# Slip of water vapour along an aluminium chamber wall

## Problem

Water vapour flows slowly along a flat aluminium wall of a vacuum chamber. The speed profile is straight away from the wall, but its extension to the wall does not reach zero. Find this slip from the Bhatnagar–Gross–Krook (BGK) kinetic equation.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| Gas and wall temperature | $T$ | 300 K |
| Pressure | $p$ | 200 Pa |
| Molecular mass | $m$ | 18.015 amu |
| Viscosity, assumed for the model gas | $\mu$ | 10⁻⁵ Pa s |
| Distance of a speed reading from the wall | $y_1$ | 2 mm |
| Speed at that distance | $u_1$ | 4 m/s |

The reading is a datum of the exercise and lies on the straight part of the profile.

**Premises**

- The wall is at rest at $y=0$, and the gas fills $y>0$. The flow is steady, runs along $x$ and depends on $y$ alone.
- The wall is assumed to reflect diffusely: molecules leave it with a Maxwell distribution at temperature $T$ and zero mean tangential velocity.
- There is no net flow of vapour into or out of the wall.
- The equations are kept to first order in $u/v_0$, where $v_0=\sqrt{2k_BT/m}$.

**Find**

1. the slip coefficient $\zeta$ and the slip length;
2. the far-field slip speed $u_s$;
3. the speed of the gas at the wall itself;
4. the shear stress on the wall, and the error made by assuming no slip.

## Solution

### Step 1: Reduce the kinetic equation

The BGK equation with relaxation time $\tau$ is

$$v_y\frac{\partial f}{\partial y}=\frac{f_M-f}{\tau},$$

where $f_M$ is the Maxwell distribution with the local density, velocity and temperature. To first order, the departure from the gas at rest is odd in $v_x$. Density and temperature therefore stay uniform.

Let $Y(y,v_y)$ be the mean tangential velocity of the molecules that have normal velocity $v_y$. Multiplying the BGK equation by $v_x$ and integrating over $v_x$ and $v_z$ gives an equation for $Y$. Define

$$\ell=v_0\tau,\qquad \eta=\frac{y}{\ell},\qquad c=\frac{v_y}{v_0},\qquad \langle F\rangle=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-c^2}F(c)\,dc .$$

Then

$$c\,\frac{\partial Y}{\partial\eta}=u-Y,\qquad u=\langle Y\rangle,\qquad Y(0,c)=0\ \text{ for } c>0 .$$

### Step 2: Link the relaxation time to the viscosity

Let $\gamma$ be the speed gradient $du/dy$ far from the wall. The far field is

$$Y=\ell\gamma(\eta+\zeta-c),\qquad u=\ell\gamma(\eta+\zeta).$$

Both sides of the reduced equation then equal $\ell\gamma c$, so this form solves it. The number $\zeta$ is still unknown. At $\eta=0$ the extended straight line has the value

$$u_s=\zeta\,\ell\gamma .$$

With mass density $\rho$, the shear stress is $-\rho v_0\langle cY\rangle$. Since $\langle c\rangle=0$ and $\langle c^2\rangle=1/2$, the far field gives

$$-\rho v_0\langle cY\rangle=\tfrac12\rho v_0\ell\gamma=\tfrac12\rho v_0^2\,\tau\gamma=p\tau\gamma .$$

The last step uses $\rho v_0^2/2=p$, which is the ideal gas law. Hence

$$\mu=p\tau,\qquad \ell=\frac{\mu}{p}\sqrt{\frac{2k_BT}{m}} .$$

Averaging the reduced equation gives $d\langle cY\rangle/d\eta=0$. The stress on the wall therefore equals the far-field stress $\mu\gamma$.

### Step 3: Transform the half-space problem

Let $\hat u(s)=\int_0^\infty u\,e^{-s\eta}d\eta$ for $\mathrm{Re}\,s>0$. The Laplace transform of the reduced equation is

$$(1+sc)\,\hat Y=\hat u+c\,Y(0,c).$$

Divide by $1+sc$ for non-real $s$ and average over $c$. Because $Y(0,c)$ vanishes for $c>0$,

$$L(s)\,\hat u(s)=-E(s),$$

$$L(s)=1-\left\langle\frac{1}{1+sc}\right\rangle,\qquad E(s)=\frac{1}{\sqrt\pi}\int_0^\infty\frac{e^{-c^2}c\,Y(0,-c)}{1-sc}\,dc .$$

The function $\hat u$ is analytic for $\mathrm{Re}\,s>0$, and $E$ is analytic for $\mathrm{Re}\,s<0$. The two meet on the imaginary axis $s=i\omega$. There the odd part of the average drops out:

$$L(i\omega)=1-\varphi(\omega),\qquad \varphi(\omega)=\left\langle\frac{1}{1+\omega^2c^2}\right\rangle .$$

For small $\omega$, $1-\varphi$ tends to $\omega^2/2$. For large $\omega$ it tends to 1. The positive function

$$M(\omega)=\frac{(2+\omega^2)\,[1-\varphi(\omega)]}{\omega^2}$$

therefore tends to 1 at both ends. On the axis, $L=M\,s^2/(s^2-2)$.

### Step 4: Split the factor and solve

For $\mathrm{Re}\,s>0$ define

$$P(s)=\exp\left[\frac{s}{\pi}\int_0^\infty\frac{\ln M(\omega)}{s^2+\omega^2}\,d\omega\right].$$

This function is analytic and has no zeros in the right half-plane. By the Poisson formula for a half-plane, its limits on the axis satisfy $P(i\omega)P(-i\omega)=M(\omega)$. The transformed equation becomes

$$\frac{s^2\hat u(s)P(s)}{s+\sqrt2}=-\frac{(s-\sqrt2)E(s)}{P(-s)} .$$

The left side is analytic on the right of the axis, and the right side is analytic on the left. Take the difference between $u$ and its far field to be integrable over $\eta$. Then both sides stay finite at $s=0$ and join continuously along the axis. They are also bounded at large $|s|$, because $s\hat u\to u(0)$ and $P\to1$. By Liouville's theorem the common function is a constant, and its value at large $s$ is $u(0)$. Thus

$$s^2\hat u(s)=u(0)\,\frac{s+\sqrt2}{P(s)} .$$

The far field requires $s^2\hat u=\ell\gamma(1+\zeta s)$ to first order in small $s$. The zeroth order gives the gas speed at the wall:

$$u(0)=\frac{\ell\gamma}{\sqrt2}.$$

The first order gives the slip coefficient:

$$\zeta=\frac{1}{\sqrt2}-\frac1\pi\int_0^\infty\frac{\ln M(\omega)}{\omega^2}\,d\omega .$$

### Step 5: Evaluate the coefficient

Set $t=1/\omega$. The Gaussian average has the closed form $\varphi=\sqrt\pi\,t\,e^{t^2}\operatorname{erfc}t$, so

$$\zeta=\frac1{\sqrt2}-\frac1\pi\int_0^\infty\ln\left[(1+2t^2)\left(1-\sqrt\pi\,t\,e^{t^2}\operatorname{erfc}t\right)\right]dt .$$

For large $t$, the moments $\langle c^2\rangle=1/2$, $\langle c^4\rangle=3/4$ and $\langle c^6\rangle=15/8$ give

$$\ln M=-\frac1{t^2}+\frac{5}{2t^4}+\dots$$

Integrate numerically up to $t=a$, with $a=$ 20, and use these two terms beyond it. They contribute $-1/a+5/(6a^3)$ to the integral. The result is

$\zeta=$ 1.0162.

The required slip law is

$$u_s=\zeta\,\frac{\mu}{p}\sqrt{\frac{2k_BT}{m}}\;\frac{du}{dy},$$

with $du/dy$ taken in the far field.

### Step 6: Compare with Maxwell's estimate

Maxwell's estimate lets the arriving molecules keep their far-field distribution down to the wall. For $c<0$ it sets $Y(0,c)=\ell\gamma(\zeta_M-c)$, while the leaving molecules have $Y=0$. Equating the wall stress to the far-field stress gives

$$\frac{\zeta_M}{2\sqrt\pi}+\frac14=\frac12,\qquad \zeta_M=\frac{\sqrt\pi}{2}.$$

This is 0.8862. At the same gradient, the BGK slip is 14.7 percent larger.

Which arriving molecules does Maxwell's estimate misjudge? The plot shows $Y(0,c)/(\ell\gamma)+c$ at the wall for $c<0$, where the transformed equation at $s=1/|c|$ gives $Y(0,c)=\hat u(1/|c|)/|c|$; a far-field distribution would make this quantity constant. The BGK curve lies below Maxwell's constant for molecules that approach the wall slowly and above it for fast ones, which carry tangential velocity from farther out in the gas.

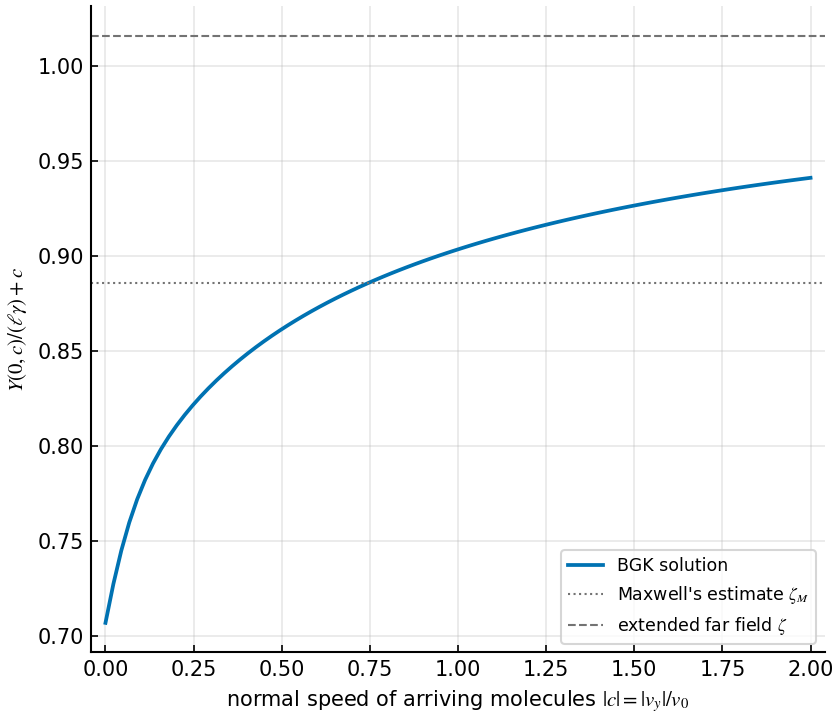

### Step 7: Insert the data

**Thermal speed.** $v_0=\sqrt{2k_BT/m}=$ 526 m/s. The reading $u_1$ is less than one hundredth of this speed, in line with the first-order treatment.

**Relaxation time.** $\tau=\mu/p=$ (10⁻⁵ Pa s)/(200 Pa) $=$ 5.00 × 10⁻⁸ s.

**Kinetic length.** $\ell=v_0\tau=$ (526 m/s)(5.00 × 10⁻⁸ s) $=$ 0.0263 mm.

**Slip length.** $\zeta\ell=$ 0.0267 mm. This is the depth behind the wall surface at which the extended straight profile reaches zero.

**Speed gradient.** The straight profile is $u=\gamma(y+\zeta\ell)$. The reading then gives

$$\gamma=\frac{u_1}{y_1+\zeta\ell},$$

so $\gamma=$ (4 m/s)/(2 mm + 0.0267 mm) $=$ 1970 1/s.

**Slip speed.** $u_s=\zeta\ell\gamma=$ 0.0528 m/s. Maxwell's coefficient at the same gradient gives 0.0460 m/s.

**Gas speed at the wall.** $u(0)=\ell\gamma/\sqrt2=$ 0.0367 m/s. This is lower than $u_s$, because the true profile bends below the extended straight line near the wall.

**Shear stress.** $\mu\gamma=$ (10⁻⁵ Pa s)(1970 1/s) $=$ 0.0197 Pa. With no slip, the same reading would give $\mu u_1/y_1=$ 0.0200 Pa. The ratio of the two stresses is $1+\zeta\ell/y_1$, so the no-slip value is too high by 1.34 percent.

## Answer

| Quantity | Result |
|---|---|
| Slip coefficient $\zeta$ | 1.0162 |
| Slip length $\zeta\ell$ | 0.0267 mm |
| Far-field slip speed $u_s$ | 0.0528 m/s |
| Gas speed at the wall $u(0)$ | 0.0367 m/s |
| Wall shear stress $\mu\gamma$ | 0.0197 Pa |
| Excess of the no-slip stress | 1.34 percent |

The coefficient $\zeta$ follows from the BGK equation and diffuse reflection. The values with units also rest on the assumed viscosity and belong to this model gas. At fixed $T$, $m$ and $\mu$, the slip length varies as $1/p$: halving the pressure doubles it.